\section*{Elongation limit of a rate-sensitive bar with an area defect}

\subsection*{1. Premises and notation}

A solder bar is pulled along its axis. It has two parts in series: a uniform part (index $u$) and a thinner defect part (index $d$). The initial areas are
\begin{equation}
A_u(0)=A_0,\qquad A_d(0)=(1-f)A_0,\qquad 0<f<1 .
\label{eq:init}
\end{equation}
Thus $f$ is the fractional area deficit of the defect, and $1-f$ is the initial ratio of defect area to uniform area.

Premises:
\begin{enumerate}
\item Both parts obey the same flow law
\begin{equation}
\sigma=K\dot\varepsilon^{\,m},\qquad K>0,\quad m>0 ,
\label{eq:law}
\end{equation}
where $\sigma$ is true stress and $\dot\varepsilon$ is the rate of true strain. $K$ and $m$ are constants: there is no strain hardening, no softening and no change of temperature.
\item Elastic strain is neglected, and plastic flow conserves volume.
\item Stress and strain rate are uniform within each part, and the stress is uniaxial. The transition between the parts is left out.
\item Inertia and weight are neglected.
\item The tensile force $P(t)$ is positive and acts until the defect area tends to zero. This limit defines failure.
\end{enumerate}

Abbreviation used throughout:
\begin{equation}
n=\frac1m .
\end{equation}
Engineering elongation $e$ means change of length divided by initial length. Unless stated otherwise it refers to the uniform part.

\subsection*{2. Strain rate from area}

Let one part have length $\ell$ and area $A$. Volume conservation gives $A\ell=\mathrm{const}$. Differentiate the logarithm with respect to time:
\begin{equation}
\frac{\dot A}{A}+\frac{\dot\ell}{\ell}=0 .
\end{equation}
The rate of true strain is $\dot\varepsilon=\dot\ell/\ell$, so
\begin{equation}
\dot\varepsilon=-\frac{\dot A}{A}.
\label{eq:kin}
\end{equation}
Integration from the initial state gives $\varepsilon=\ln[A(0)/A]$. The elongation of the same part is
\begin{equation}
e=\frac{\ell}{\ell(0)}-1=\frac{A(0)}{A}-1 .
\label{eq:eng}
\end{equation}

\subsection*{3. Equal force}

Without inertia and weight, each section carries the same force:
\begin{equation}
P=\sigma_uA_u=\sigma_dA_d .
\end{equation}
Insert the flow law (\ref{eq:law}) and cancel $K$:
\begin{equation}
\dot\varepsilon_u^{\,m}A_u=\dot\varepsilon_d^{\,m}A_d .
\label{eq:force}
\end{equation}
All factors are positive, so the power $n=1/m$ may be taken on both sides:
\begin{equation}
\dot\varepsilon_uA_u^{\,n}=\dot\varepsilon_dA_d^{\,n},
\qquad
\frac{\dot\varepsilon_d}{\dot\varepsilon_u}=\left(\frac{A_u}{A_d}\right)^{n}.
\label{eq:ratio}
\end{equation}
The thinner part strains faster. A small $m$ means a large $n$, hence a stronger response of the rate ratio to a given area ratio.

\subsection*{4. Integration}

Replace both strain rates in (\ref{eq:ratio}) by (\ref{eq:kin}). One factor of area cancels on each side:
\begin{equation}
A_u^{\,n-1}\dot A_u=A_d^{\,n-1}\dot A_d .
\label{eq:sep}
\end{equation}
Each side is a total time derivative, because
\begin{equation}
\frac{d}{dt}A^{n}=nA^{n-1}\dot A .
\end{equation}
Therefore
\begin{equation}
\frac{d}{dt}\left(A_u^{\,n}-A_d^{\,n}\right)=0 .
\end{equation}
The difference of the $n$th powers keeps its initial value. With (\ref{eq:init}),
\begin{equation}
A_u^{\,n}-A_d^{\,n}=A_0^{\,n}\left[1-(1-f)^n\right].
\label{eq:inv}
\end{equation}
Define
\begin{equation}
D=1-(1-f)^n,\qquad x=\frac{A_u}{A_0},\qquad y=\frac{A_d}{A_0}.
\end{equation}
Since $0<f<1$ and $n>0$, $D$ lies between 0 and 1. The path of the two areas is
\begin{equation}
x^n=D+y^n .
\label{eq:path}
\end{equation}
Neither time nor $P$ nor $K$ appears. Under the premises, the force history sets how fast the path is followed, not the path itself.

\subsection*{5. The limit}

Both areas fall during the pull, by (\ref{eq:kin}). Equation (\ref{eq:path}) gives $x^n>D$ as long as $y>0$. The uniform area is therefore still finite when the defect area tends to zero. In that limit
\begin{equation}
x_*^{\,n}=D,\qquad x_*=D^{m}=\left[1-(1-f)^{1/m}\right]^m .
\label{eq:xstar}
\end{equation}
For the uniform part, (\ref{eq:eng}) reads $e=1/x-1$. Hence
\begin{equation}
\boxed{\;e_*=\left[1-(1-f)^{1/m}\right]^{-m}-1\;}
\label{eq:main}
\end{equation}
The corresponding true strain is
\begin{equation}
\varepsilon_*=\ln(1+e_*)=-m\ln\left[1-(1-f)^{1/m}\right].
\label{eq:true}
\end{equation}

\subsection*{6. How the defect grows}

The current deficit is
\begin{equation}
\varphi=1-\frac{A_d}{A_u}=1-\frac yx,\qquad \varphi(0)=f .
\end{equation}
Use the uniform strain $\varepsilon_u$ as the clock. From (\ref{eq:kin}), $d\ln A_u=-d\varepsilon_u$ and $d\ln A_d=-d\varepsilon_d$. Thus
\begin{equation}
\frac{d\ln(1-\varphi)}{d\varepsilon_u}=1-\frac{d\varepsilon_d}{d\varepsilon_u}.
\end{equation}
The last ratio is $(1-\varphi)^{-n}$ by (\ref{eq:ratio}). Multiplying by $-(1-\varphi)$ gives
\begin{equation}
\frac{d\varphi}{d\varepsilon_u}=(1-\varphi)\left[(1-\varphi)^{-n}-1\right].
\label{eq:growth}
\end{equation}
For small $\varphi$, expansion of the bracket gives
\begin{equation}
\frac{d\varphi}{d\varepsilon_u}=\frac{\varphi}{m}+O(\varphi^2).
\end{equation}
A small deficit thus grows by a factor $\mathrm e$ in a uniform strain $m$, to leading order.

The full solution follows from (\ref{eq:path}). Divide it by $x^n$ and use $x=\mathrm e^{-\varepsilon_u}$:
\begin{equation}
(1-\varphi)^n=1-D\,\mathrm e^{n\varepsilon_u},
\qquad
\varphi=1-\left[1-D\,\mathrm e^{\varepsilon_u/m}\right]^m .
\label{eq:phi}
\end{equation}
At zero strain this gives $\varphi=f$. Failure is $\varphi=1$, or $D\,\mathrm e^{\varepsilon_u/m}=1$, which returns (\ref{eq:true}).

\subsection*{7. Dependence on deficit and rate exponent}

\textbf{Deficit.} At fixed $m$,
\begin{equation}
\frac{dD}{df}=n(1-f)^{n-1}>0 .
\end{equation}
Since $1+e_*=D^{-m}$, a larger initial deficit lowers the elongation limit. As $f\to0$, $D\to0$ and $e_*\to\infty$: a bar without a defect has no limit in this model. As $f\to1$, $e_*\to0$.

\textbf{Exponent.} At fixed $f$, write $\varepsilon_*=m(-\ln D)$. When $m$ rises, $1/m$ falls, $(1-f)^{1/m}$ rises and $D$ falls. Both positive factors $m$ and $-\ln D$ then rise, so $\varepsilon_*$ and $e_*$ rise too. As $m\to0$, $(1-f)^{1/m}\to0$, $D\to1$ and $e_*\to0$.

\textbf{Linear viscous case.} For $m=1$, $D=f$ and
\begin{equation}
e_*=\frac1f-1 .
\end{equation}

\textbf{Small deficit.} Write $D$ as an integral:
\begin{equation}
D=\int_0^f n(1-p)^{n-1}\,dp .
\end{equation}
For $m<1$, $n>1$ and the integrand is below $n$ for $p>0$. Therefore $D<nf=f/m$, and
\begin{equation}
e_*>\left(\frac mf\right)^m-1,\qquad 0<m<1 .
\label{eq:bound}
\end{equation}
As $f\to0$ at fixed $m$, $D/(nf)\to1$. The ratio of $1+e_*$ to $(m/f)^m$ then tends to 1.

\subsection*{8. Permitted deficit}

Let a uniform elongation $e_r>0$ be required. Set $e_*=e_r$ in (\ref{eq:main}) and solve in steps:
\begin{equation}
1-(1-f)^{1/m}=(1+e_r)^{-1/m},
\end{equation}
\begin{equation}
f_{\max}=1-\left[1-(1+e_r)^{-1/m}\right]^m .
\label{eq:fmax}
\end{equation}
Because $e_*$ falls with $f$, each deficit below $f_{\max}$ gives an elongation limit above $e_r$.

\subsection*{9. Force history and time}

Put $\sigma=P/A$ into (\ref{eq:law}) and solve for the rate:
\begin{equation}
-\frac{\dot A}{A}=\left(\frac{P}{KA}\right)^n .
\end{equation}
Multiply by $A^n$ and integrate:
\begin{equation}
m\left[A(0)^n-A^n\right]=S(t),\qquad
S(t)=\int_0^t\left(\frac{P(t')}{K}\right)^n dt' .
\label{eq:clock}
\end{equation}
$S$ is the same for both parts. Subtracting the two versions of (\ref{eq:clock}) gives (\ref{eq:inv}) again. Failure occurs when $S=mA_d(0)^n$.

For constant $P$, $S=(P/K)^nt$. The initial uniform strain rate is $\dot\varepsilon_0=[P/(KA_0)]^n$. With $A_d(0)=(1-f)A_0$, the failure time is
\begin{equation}
t_*=\frac{m(1-f)^{1/m}}{\dot\varepsilon_0}.
\label{eq:time}
\end{equation}
A higher constant force shortens $t_*$ through $\dot\varepsilon_0$ and leaves $e_*$ unchanged.

\subsection*{10. Several defects}

Let defect parts $i$ have deficits $f_i$. Equation (\ref{eq:clock}) holds for each of them with the same $S$. Part $i$ reaches zero area at
\begin{equation}
S_i=mA_0^{\,n}(1-f_i)^n .
\end{equation}
The smallest $S_i$ belongs to the largest $f_i$. That defect fails first, and its deficit enters (\ref{eq:main}). The other defects do not alter the elongation of the uniform part at failure, since (\ref{eq:inv}) links the uniform part to the failing defect alone.

\subsection*{11. Break at a finite defect area}

Suppose the defect breaks when its area has fallen to a fraction $r$ of its own initial value, $0<r<1$. Then $y=r(1-f)$, and (\ref{eq:path}) gives
\begin{equation}
e_u(r)=\left[1-(1-f)^n(1-r^n)\right]^{-m}-1 .
\label{eq:finite}
\end{equation}
The bracket equals $D+(1-f)^nr^n$, which exceeds $D$. Hence $e_u(r)<e_*$, and $e_u(r)\to e_*$ as $r\to0$.

The elongation of the whole gauge is a different quantity. Let the defect occupy a fraction $\lambda$ of the initial gauge length. By (\ref{eq:eng}) its own elongation is $1/r-1$, so
\begin{equation}
e_{\mathrm{gauge}}=(1-\lambda)\,e_u(r)+\lambda\left(\frac1r-1\right).
\end{equation}
At fixed $\lambda>0$ the last term diverges as $r\to0$. At fixed $r$ it vanishes as $\lambda\to0$. The limit (\ref{eq:main}) therefore refers to the uniform part.

\subsection*{12. Numerical illustration: model bar for coarse SAC305}

Coarse SAC305 is represented by a model bar with the assumed exponent $m=0.1$, so $n=10$. The results are those of the model. The sections are circular, with given initial diameters 3 mm in the uniform part and 2.97 mm in the defect.

\textbf{Deficit.} Area scales as diameter squared:
\begin{equation}
f=1-\left(\frac{d_d}{d_u}\right)^2=0.0199.
\end{equation}

\textbf{Limit.} The intermediate values are
\begin{equation}
(1-f)^n=0.8179,\qquad D=0.1821,\qquad x_*=D^m=0.8434.
\end{equation}
Equation (\ref{eq:main}) then gives
\begin{equation}
e_*=\frac1{x_*}-1=0.186,
\end{equation}
an elongation of 18.6\,\% in the uniform part. Its diameter at failure is $d_u\sqrt{x_*}=2.76$ mm. The lower bound (\ref{eq:bound}) gives 17.5\,\%.

\textbf{Rates and time.} By (\ref{eq:ratio}), the defect initially strains 1.22 times as fast as the uniform part. For a constant force that gives the uniform part an initial strain rate of 0.001 s$^{-1}$, (\ref{eq:time}) yields $t_*=81.8$ s.

\textbf{Finite break area.} If the defect breaks at the given fraction $r=0.5$ of its initial area, (\ref{eq:finite}) gives 18.52\,\%, against 18.57\,\% for $r\to0$.

\textbf{Required elongation.} For a given requirement $e_r=0.3$, (\ref{eq:fmax}) permits a deficit $f_{\max}=0.00750$. With the same uniform diameter, the defect diameter must then be at least 2.989 mm. The given defect is thinner than this, so the model bar fails before it reaches the required elongation.

The plot below shows the elongation limit (\ref{eq:main}) against the initial deficit for the assumed exponent $m=0.1$ and for half and twice this value. The curve for the assumed exponent crosses the required elongation at $f_{\max}$ and lies below it at the given deficit. With twice the exponent the limit at the given deficit would exceed the requirement.

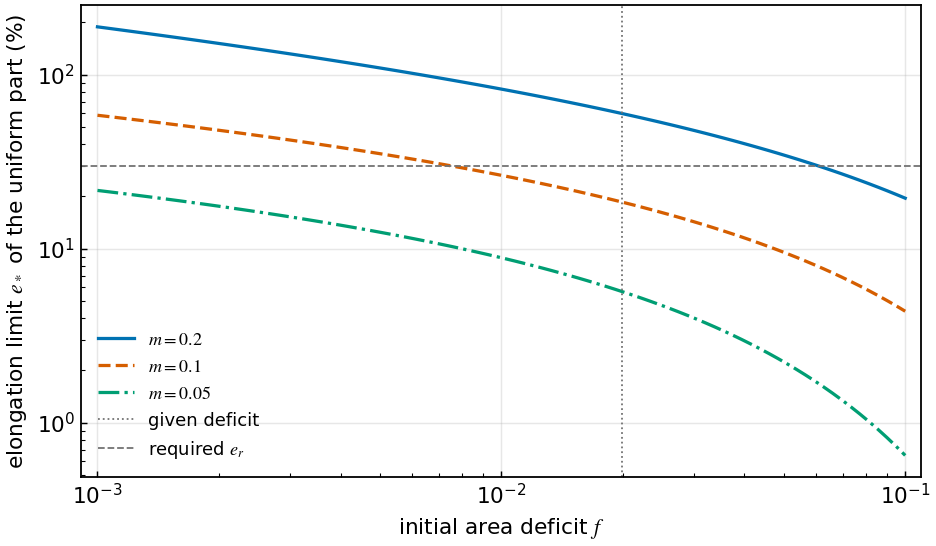

